\section*{Does a tenfold diluted silica slurry keep ten times longer?}

We dilute a fumed silica polishing slurry tenfold and hold it in a day tank. I want its shelf life, meaning the time in which aggregation halves the number of particles. My notes contain two formulas, for a repulsive barrier of height $V_m$ and curvature $V''$ between particles of radius $a$:
\begin{equation*}
W=\frac{1}{2a}\sqrt{\frac{2\pi kT}{|V''|}}\;e^{V_m/kT},\qquad t_{1/2}=\frac{3\eta W}{4kT\,n_0}.
\end{equation*}
Where do they come from? Since $n_0$ is in the denominator, may I count on ten times the life after dilution? And does it matter whether the diluent is pure water or a weak salt solution?

\section*{Answer}

The factor of ten holds if dilution leaves the pair potential unchanged. The ionic strength of the diluent changes that potential, and the barrier height sits in an exponent. The five problems below derive both formulas and then apply them to the tank.

\textbf{Conventions.} $V(h)$ is the interaction energy of two equal spheres whose surfaces are a distance $h$ apart, with $V\to0$ at large $h$. The centre distance is $r=2a+h$, and $\phi=V/kT$. The number of particles per volume is $N(t)$, with $N(0)=n_0$. An aggregate counts as one particle. Particles meet by Brownian motion alone, so shear and settling are excluded, and contact is irreversible. The relative diffusion coefficient keeps its far-apart value $2D$ at every separation, which means that there is no hydrodynamic correction.

\subsection*{Problem 1: How much does a potential slow the encounters?}

Find the steady rate $J$ at which particles of far-away density $n_\infty$ reach one chosen particle. Compare it with the rate $J_0$ for $V=0$.

\textbf{Solution.} Place the chosen particle at the origin. The others diffuse relative to it with coefficient $2D$ and drift in the force $-dV/dr$ with relative mobility $2D/kT$. The inward rate through a sphere of radius $r$ is
\begin{equation}
J=4\pi r^2\,2D\left(\frac{dn}{dr}+n\frac{d\phi}{dr}\right)
=8\pi D\,r^2e^{-\phi}\,\frac{d}{dr}\left(n\,e^{\phi}\right).
\label{flux}
\end{equation}
In the steady state $J$ is the same at every $r$. Divide by $8\pi D r^2e^{-\phi}$ and integrate from contact to infinity. At contact particles are removed, so $n\,e^{\phi}=0$ there. Far away $n\,e^{\phi}=n_\infty$. Hence
\begin{equation}
J=\frac{8\pi D\,n_\infty}{\displaystyle\int_{2a}^{\infty}e^{\phi}\,\frac{dr}{r^2}} .
\label{J}
\end{equation}
For $\phi=0$ the integral is $1/(2a)$, which gives $J_0=16\pi Da\,n_\infty$. The Fuchs stability ratio is the factor by which the potential slows the encounters:
\begin{equation}
W=\frac{J_0}{J}=2a\int_0^\infty\frac{e^{V(h)/kT}}{(2a+h)^2}\,dh .
\label{fuchs}
\end{equation}

\subsection*{Problem 2: What remains of the integral for a sharp barrier?}

Let $V$ have a maximum $V_m$ at $h=h_m$, with $V''<0$ there. Evaluate \eqref{fuchs} when the barrier region dominates the integral.

\textbf{Solution.} Near the maximum the first derivative vanishes, so to second order
\begin{equation}
\frac{V(h)}{kT}=\frac{V_m}{kT}-\frac{(h-h_m)^2}{2s^2},\qquad s=\sqrt{\frac{kT}{|V''|}} .
\label{parabola}
\end{equation}
The length $s$ measures the half-width of the region that matters. Two premises define a sharp barrier near contact:
\begin{itemize}
\item $s\ll h_m$, so the parabola may replace $V$ and the limits of integration may be moved to $\pm\infty$;
\item $h_m\ll 2a$, so the denominator in \eqref{fuchs} may be replaced by $(2a)^2$.
\end{itemize}
The remaining Gaussian integral equals $s\sqrt{2\pi}$, and therefore
\begin{equation}
W=\frac{2a}{(2a)^2}\,s\sqrt{2\pi}\;e^{V_m/kT}
=\frac{1}{2a}\sqrt{\frac{2\pi kT}{|V''|}}\;e^{V_m/kT}.
\label{sharp}
\end{equation}
This is your first formula. The prefactor is the ratio of the barrier's effective width to the particle diameter. Raising the barrier by one $kT$ at fixed curvature multiplies $W$ by $e$.

\subsection*{Problem 3: When has the particle number halved?}

Turn the encounter rate of one particle into a law for $N(t)$, and find the time at which $N=n_0/2$.

\textbf{Solution.} By Problem 1 one particle is met at the rate $KN$, with $K=16\pi Da/W$. The Stokes--Einstein relation $D=kT/(6\pi\eta a)$ for a sphere in a liquid of viscosity $\eta$ removes the radius:
\begin{equation}
K=\frac{8kT}{3\eta W}.
\label{K}
\end{equation}
As a further premise, aggregates meet one another and single particles with this same $K$. Multiplying $KN$ by $N$ counts each encounter twice, once for each partner. The number of encounters per volume and time is thus $\tfrac12KN^2$. Each encounter turns two particles into one and so lowers $N$ by one:
\begin{equation}
\frac{dN}{dt}=-\frac{K}{2}N^2
\quad\Longrightarrow\quad
N(t)=\frac{n_0}{1+t/t_{1/2}},\qquad
t_{1/2}=\frac{2}{Kn_0}=\frac{3\eta W}{4kT\,n_0}.
\label{half}
\end{equation}
Setting $t=t_{1/2}$ gives $N=n_0/2$, which is your second formula.

The word ``number'' needs care here. The density $n_1$ of particles that have not aggregated at all falls by $dn_1/dt=-Kn_1N$, because an encounter with any partner removes a single particle from this class. With \eqref{half} the solution is
\begin{equation}
n_1(t)=\frac{n_0}{(1+t/t_{1/2})^2}.
\label{single}
\end{equation}
At $t_{1/2}$ half of the total number remains, but a quarter of the original particles are still single.

\subsection*{Problem 4: Where do the barrier height and curvature come from?}

Take as the model potential the sum of a screened repulsion at constant surface potential $\psi$ and a van der Waals attraction with Hamaker constant $A$:
\begin{equation}
V(h)=B\ln\left(1+e^{-\kappa h}\right)-\frac{C}{h},\qquad
B=2\pi\varepsilon\varepsilon_0a\psi^2,\quad C=\frac{Aa}{12}.
\label{dlvo}
\end{equation}
The first term rests on the linearised Poisson--Boltzmann equation and on the Derjaguin approximation, $\kappa a\gg1$. The second requires $h\ll a$. Here $\varepsilon$ is the relative permittivity of the liquid. For ionic strength $I$, as an amount per volume,
\begin{equation}
\kappa^2=\frac{2N_Ae^2I}{\varepsilon\varepsilon_0kT}.
\label{debye}
\end{equation}
Find $V_m$ and $V''$ at the barrier, and find how $V_m$ responds to $\kappa$.

\textbf{Solution.} Setting the derivative of \eqref{dlvo} to zero gives
\begin{equation}
\frac{\kappa B}{e^{\kappa h_m}+1}=\frac{C}{h_m^2}.
\label{max}
\end{equation}
The barrier is the root at which $V''<0$. The second derivative is
\begin{equation*}
V''(h)=\frac{\kappa^2B\,e^{\kappa h}}{(e^{\kappa h}+1)^2}-\frac{2C}{h^3}.
\end{equation*}
Use \eqref{max} to eliminate $B$ at the barrier:
\begin{equation}
|V''|=\frac{C}{h_m^3}\left(2-\frac{\kappa h_m}{1+e^{-\kappa h_m}}\right).
\label{curv}
\end{equation}
The height $V_m$ follows by putting $h_m$ into \eqref{dlvo}.

Now change $\kappa$ at fixed $\psi$. The position $h_m$ shifts too, but $dV/dh=0$ there, so the shift does not contribute to first order. What remains is the explicit dependence on $\kappa$:
\begin{equation}
\frac{dV_m}{d\ln\kappa}=-\frac{\kappa h_mB}{e^{\kappa h_m}+1}=-\frac{C}{h_m}.
\label{sens}
\end{equation}
The last step uses \eqref{max} again. More salt lowers the barrier, at a rate set by the attraction energy at the barrier. Since $\kappa\propto\sqrt I$, the derivative with respect to $\ln I$ is half as large.

\subsection*{Problem 5: How long does the day tank keep?}

A concentrate with 120 kg of silica per m$^3$ and an ionic strength of 50 mol/m$^3$ is diluted tenfold at 298 K. Compare two diluents: pure water, and a salt solution of ionic strength 5 mol/m$^3$. Does each tank keep more than half of its particles for one day?

\textbf{Model.} Each fumed silica aggregate, as supplied, is one particle and is replaced by a sphere. The following values are assumed:
\begin{itemize}
\item radius $a=$ 60 nm, with 1100 kg of silica per m$^3$ of sphere volume;
\item surface potential of magnitude 30 mV in the tank, the same for both diluents;
\item Hamaker constant 60 meV;
\item relative permittivity 78 and viscosity 0.0009 Pa\,s of the liquid.
\end{itemize}
The potential refers to the slurry after dilution. The concentrate may have another potential, which does not enter. The lives found below belong to this model.

\textbf{Solution.} \emph{Number density.} Volumes are taken as additive. The silica content after dilution, divided by the silica mass of one sphere, gives
\begin{equation*}
n_0=\frac{c/10}{\tfrac43\pi a^3\rho},
\end{equation*}
where $c$ is the silica content of the concentrate and $\rho$ the silica mass per sphere volume. The value is 1.21 × 10¹⁹ per m$^3$.

\emph{Time without a barrier.} For $W=1$ equation \eqref{half} gives 0.0136 s. The shelf life is this time multiplied by $W$.

\emph{Ionic strength.} One part of concentrate and nine parts of diluent give
\begin{equation}
I=\frac{I_c}{10}+\frac{9}{10}I_d ,
\label{mix}
\end{equation}
with $I_c$ for the concentrate and $I_d$ for the diluent. The salts are taken as fully dissociated, and ions released by the silica are not counted.

\emph{Barrier.} Solve \eqref{max} numerically for $h_m$, then use \eqref{dlvo}, \eqref{curv}, \eqref{sharp} and \eqref{half}:

\begin{center}
\begin{tabular}{lll}
Quantity & Water & Salt solution \\ \hline
$I$ in mol/m$^3$ & 5 & 9.50 \\
$1/\kappa$ in nm & 4.29 & 3.11 \\
$\kappa a$ & 14.0 & 19.3 \\
$h_m$ in nm & 1.45 & 1.26 \\
$s$ in nm & 0.382 & 0.313 \\
$V_m/kT$ & 22.6 & 19.8 \\
$W$ from \eqref{sharp} & 5.21 × 10⁷ & 2.68 × 10⁶ \\
$t_{1/2}$ in hours & 197 & 10.1 \\
$N/n_0$ after one day & 0.891 & 0.297 \\
\end{tabular}
\end{center}

\emph{Check of the sharp-barrier step.} Numerical integration of \eqref{fuchs} with the full potential \eqref{dlvo} gives a $W$ that is 1.02 times the tabulated value for water and 1.02 times that for the salt solution. The shelf lives change by the same factors.

\emph{Result.} The tank made up with water has a shelf life of 8.21 days and passes the one-day requirement. The tank made up with the salt solution reaches half its number after 10.1 hours and fails it.

How much salt may the diluent contain if the tank is to keep for one day? The plot shows $t_{1/2}$ from \eqref{sharp} and \eqref{half} against $I_d$, with the tenfold dilution, the concentrate, the surface potential of 30 mV and all other model values held fixed. The shelf life falls steadily as salt is added and crosses the one-day line between pure water and the salt solution of 5 mol/m$^3$.

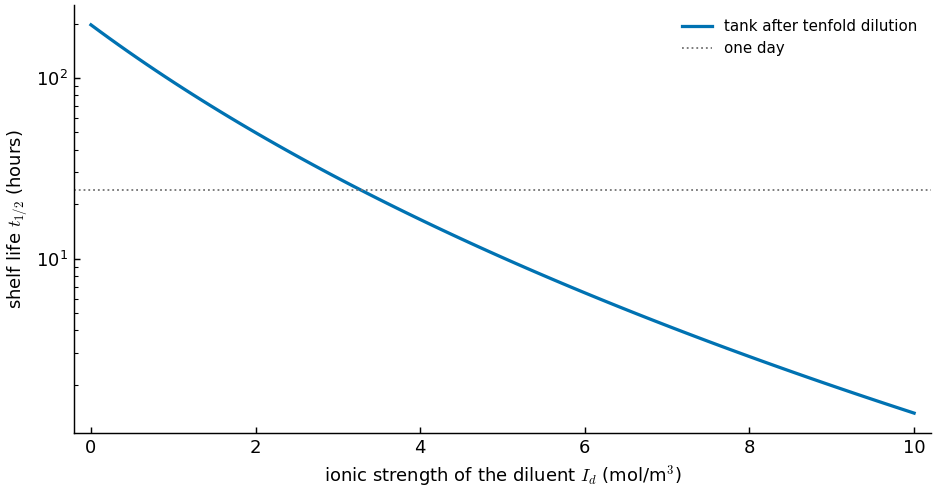

\emph{What dilution did.} Both tanks have the same $n_0$, so the difference between them comes from $W$ alone. The salt lowers the barrier by 2.77 $kT$, and the shelf life falls by a factor of 19.5. That is more than the factor of ten gained by thinning out the particles.

So the rule ``ten times thinner, ten times longer'' compares two slurries with the same $V(h)$. For a real change of composition, use the ratio
\begin{equation}
\frac{t_{1/2}^{\text{after}}}{t_{1/2}^{\text{before}}}
=\frac{n_0^{\text{before}}}{n_0^{\text{after}}}\;
\frac{W^{\text{after}}}{W^{\text{before}}} .
\label{ratio}
\end{equation}
The first factor is ten for your dilution. The second needs the surface potential and the ionic strength on both sides of the dilution step. For the tank itself, the values after dilution suffice.